**Fermi wavevector and spin count from number variances in two spheres**

**Statement**

An ideal Fermi gas at T = 0 fills all space uniformly. It has g equally filled spin components with the same Fermi wavevector k_F, where g = 1 for full spin polarisation and g = 2 for none. A sphere of radius R is marked inside the gas. It is a counting region without walls, and N is the number of particles in it. With x = k_F R,

(1) Var(N) = g v(x),

(2) π² v(x) = (x²/2 − 1/24) Cin(4x) − x²/4 + (7x/72) sin 4x − (x²/9) cos 4x + (5/288)(1 − cos 4x) + (4x³/9)[π/2 − Si(4x)].

Here Cin(z) = γ + ln z − Ci(z), γ is Euler's constant, and Si and Ci are the sine and cosine integrals. For large x,

(3) v(x) = (x²/2π²)[ln 4x + γ − 1/2] − (1/24π²)[ln 4x + γ − 5/12] + O(1/x).

The leading term is (x²/2π²) ln x. With the surface area A = 4πR² it equals (k_F² A/8π³) ln(k_F R), an area law enhanced by a logarithm.

Let V₁ and V₂ be the variances for radii R₁ and R₂ = ρR₁, with ρ > 1. When the first bracket of (3) alone is kept, the two unknowns follow in closed form:

(4) a = (V₂/ρ² − V₁)/ln ρ, b₁ = V₁/a,
k_F = exp(b₁ − γ + 1/2)/(4R₁), g = 2π² a/(k_F R₁)².

Small data errors δV₁ and δV₂ carry through as

(5) δ ln k_F = (1/a){[1 + b₁/ln ρ] δV₁ − [b₁/(ρ² ln ρ)] δV₂},
δ ln g = (1/a){−[2 + (1 + 2b₁)/ln ρ] δV₁ + [(1 + 2b₁)/(ρ² ln ρ)] δV₂}.

Once g is fixed as an integer, V₂ alone gives k_F, with

(6) δ ln k_F = (δV₂/V₂)/(2 + 1/b₂), b₂ = b₁ + ln ρ.

**Problem**

The conduction electrons of a model metal line are treated as the gas described above. The two variances below were made for this exercise, in the form in which a numerical calculation on the model would return them. They are rounded to one decimal, so each may be off by up to h = 0.05.

| Sphere | Radius (nm) | Var(N), all components |
|---|---|---|
| 1 | 2.5 | 388.5 |
| 2 | 5 | 1778.2 |

Find g, k_F and the electron density n, with the error bounds that the rounding implies.

**Solution**

*Step 1: closed-form estimate.* The ratio of radii is ρ = 2.0. Equation (4) gives a = 80.863 and b₁ = 4.8044, hence

k_F ≈ 11.30 nm⁻¹ and g ≈ 2.001.

The additive constant in the bracket of (3) matters here. If ln 4x + γ − 1/2 were replaced by ln x, a would stay the same, but k_F would come out larger by the factor 4 exp(γ − 1/2) = 4.32. The inferred g would fall by the square of this factor, to 0.11.

*Step 2: both unknowns from the full expression.* Dividing the two instances of (1) eliminates g:

(7) v(ρx₁)/v(x₁) = V₂/V₁, x₁ = k_F R₁.

In the leading form the left side is ρ²(1 + ln ρ/b₁). It decreases as x₁ grows, so it fixes a single x₁. Solving (7) numerically with (2), starting from step 1, gives

k_F = 11.33 nm⁻¹ and g = V₁/v(x₁) = 1.988.

*Step 3: error bounds with both unknowns free.* In (5) the coefficients of δV₁ and δV₂ have opposite signs. The largest shift under |δV₁| ≤ h and |δV₂| ≤ h therefore occurs when the two errors have opposite signs, and the magnitudes add:

(8) |δ ln k_F| ≤ (h/a)[1 + (1 + ρ⁻²) b₁/ln ρ] = 0.60 %,
|δ ln g| ≤ (h/a)[2 + (1 + ρ⁻²)(1 + 2b₁)/ln ρ] = 1.3 %.

The relative rounding error of V₁ is at most 0.013 %. The amplification comes from the difference V₂/ρ² − V₁, in which the common factor R² cancels and the logarithm alone distinguishes the spheres.

Solving (7) again at the two extreme corners of the data range gives:

| Corner | k_F (nm⁻¹) | g |
|---|---|---|
| V₁ + h, V₂ − h | 11.40 | 1.962 |
| V₁ − h, V₂ + h | 11.27 | 2.014 |

The interval for g contains the integer 2 and no other. The gas is unpolarised: **g = 2**.

*Step 4: k_F with g fixed.* The equation 2v(k_F R₂) = V₂ now has one unknown. Its solution, with the bound from (6), is

**k_F = (11.30012 ± 0.00015) nm⁻¹.**

Fixing the integer reduces the error bound on k_F by a factor of 460.

*Step 5: density.* Two filled Fermi spheres give n = 2k_F³/(6π²) = k_F³/(3π²), so

**n = 48.734 nm⁻³,**

with relative error 3 δ ln k_F, at most 0.0039 %.

*Step 6: check against the unused value.* Step 4 used V₂ alone. The inferred k_F predicts V₁ = 388.47, which agrees with the tabulated 388.5 within h. The same procedure with g = 1 would require k_F = 15.54 nm⁻¹ and predict V₁ = 391.55. That misses the tabulated value by 61 times h, so g = 1 is excluded.

The variance V₁ predicted from V₂ = 1778.2 is plotted against k_F for R₁ = 2.5 nm and R₂ = 5 nm, with g adjusted at each k_F so that V₂ is reproduced. The curve meets the tabulated V₁ almost exactly at the k_F required by g = 2, and lies clearly above it at the k_F required by g = 1.

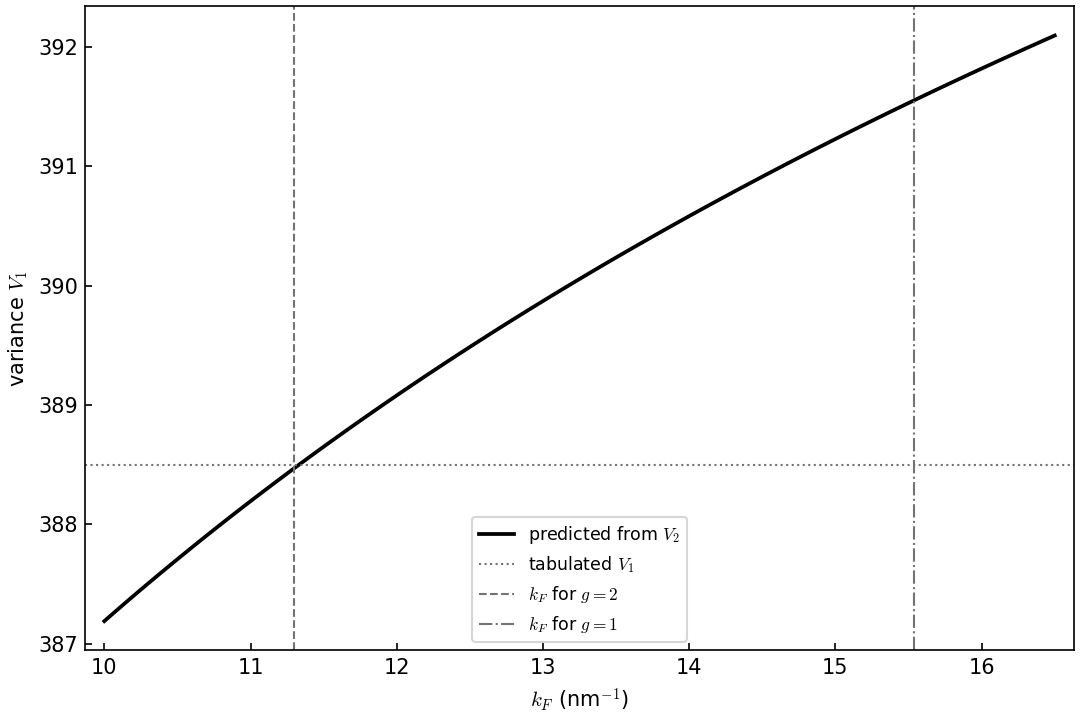

**Proof of the variance formula**

*Structure factor.* Take one component, with density n₁ = k_F³/(6π²). Its ground state is a Slater determinant, so Wick's theorem gives the density correlation

⟨δn(r) δn(r′)⟩ = n₁ δ(r − r′) − |ρ₁(r − r′)|²,

where ρ₁ is the Fourier transform of the filled Fermi sphere. The Fourier transform of this correlation is n₁ S₀(q). Here 1 − S₀(q) is the fraction of the Fermi sphere that overlaps a copy of itself displaced by q. For q < 2k_F the overlap consists of two equal caps, with volume

2 ∫ π(k_F² − z²) dz, from z = q/2 to k_F.

Division by 4πk_F³/3 gives

(9) S₀(q) = 3q/(4k_F) − q³/(16k_F³) for q < 2k_F, and S₀(q) = 1 for q ≥ 2k_F.

*Sphere.* The Fourier transform of the function that is 1 inside the sphere and 0 outside is

χ(q) = 4πR² j₁(qR)/q, with j₁(t) = (sin t/t − cos t)/t.

The variance is the integral of n₁ S₀(q)|χ(q)|² over d³q/(2π)³. With t = qR this becomes

(10) v(x) = (4x³/3π²) ∫₀^∞ j₁²(t) S₀(k_F t/x) dt.

Components fluctuate independently in the ideal gas, so their variances add, which gives (1).

*Origin of the logarithm.* For 1 ≪ t ≪ 2x, the average of j₁² over an oscillation is 1/(2t²), and S₀ is 3t/(4x) to leading order. The integrand then averages to 3/(8xt), whose integral grows as (3/8x) ln x. Multiplication by 4x³/(3π²) gives (x²/2π²) ln x. The linear start of S₀ is thus the source of the logarithm.

*Closed form.* Equation (10) needs three integrals:

J₁(T) = ∫₀^T t j₁² dt = ½[Cin(2T) − 1] + sin 2T/(2T) − sin²T/(2T²),

J₃(T) = ∫₀^T t³ j₁² dt = ½ Cin(2T) + T²/4 + (T/4) sin 2T − (5/8)(1 − cos 2T),

J₀(T) = ∫_T^∞ j₁² dt = 1/(2T) + sin²T/(3T³) − sin 2T/(3T²) − cos 2T/(6T) + (1/3)[π/2 − Si(2T)].

Differentiation with respect to T returns the integrands, with a minus sign for J₀. The first two expressions vanish as T → 0 and the third as T → ∞, which fixes the constants. Inserting (9) into (10) gives

v(x) = (4x³/3π²)[(3/4x) J₁(2x) − J₃(2x)/(16x³) + J₀(2x)],

and collecting terms yields (2).

*Large x.* With z = 4x, the expansions of the two special functions are

Ci(z) = sin z/z − cos z/z² + O(z⁻³),
π/2 − Si(z) = cos z/z + sin z/z² − 2 cos z/z³ + O(z⁻⁴).

In π²v the oscillating terms down to order x⁰ then cancel:

- x² cos 4x: −1/9 + 1/9 = 0
- x sin 4x: −1/8 + 7/72 + 1/36 = 0
- cos 4x: 1/32 − 5/288 − 1/72 = 0

What remains is (x²/2)(ln 4x + γ) − x²/4 − (1/24)(ln 4x + γ) + 5/288 + O(1/x), which is (3).

**Proof of the inversion and error laws**

Keep the first bracket of (3) and set a = g(k_F R₁)²/(2π²) and b₁ = ln(4k_F R₁) + γ − 1/2. Then

V₁ = a b₁ and V₂/ρ² = a(b₁ + ln ρ).

Subtraction gives a ln ρ = V₂/ρ² − V₁. Division of V₁ by a gives b₁, and the definitions of b₁ and a then give k_F and g. This is (4).

For the errors, differentiate a and b₁:

δa = (δV₂/ρ² − δV₁)/ln ρ,
δ ln k_F = δb₁ = (δV₁ − b₁ δa)/a,
δ ln g = δa/a − 2 δ ln k_F.

Substituting δa gives (5).

With g fixed, V₂ is proportional to x₂² b₂, where x₂ = k_F R₂ and b₂ = ln 4x₂ + γ − 1/2. Hence δV₂/V₂ = (2 + 1/b₂) δ ln k_F, which is (6).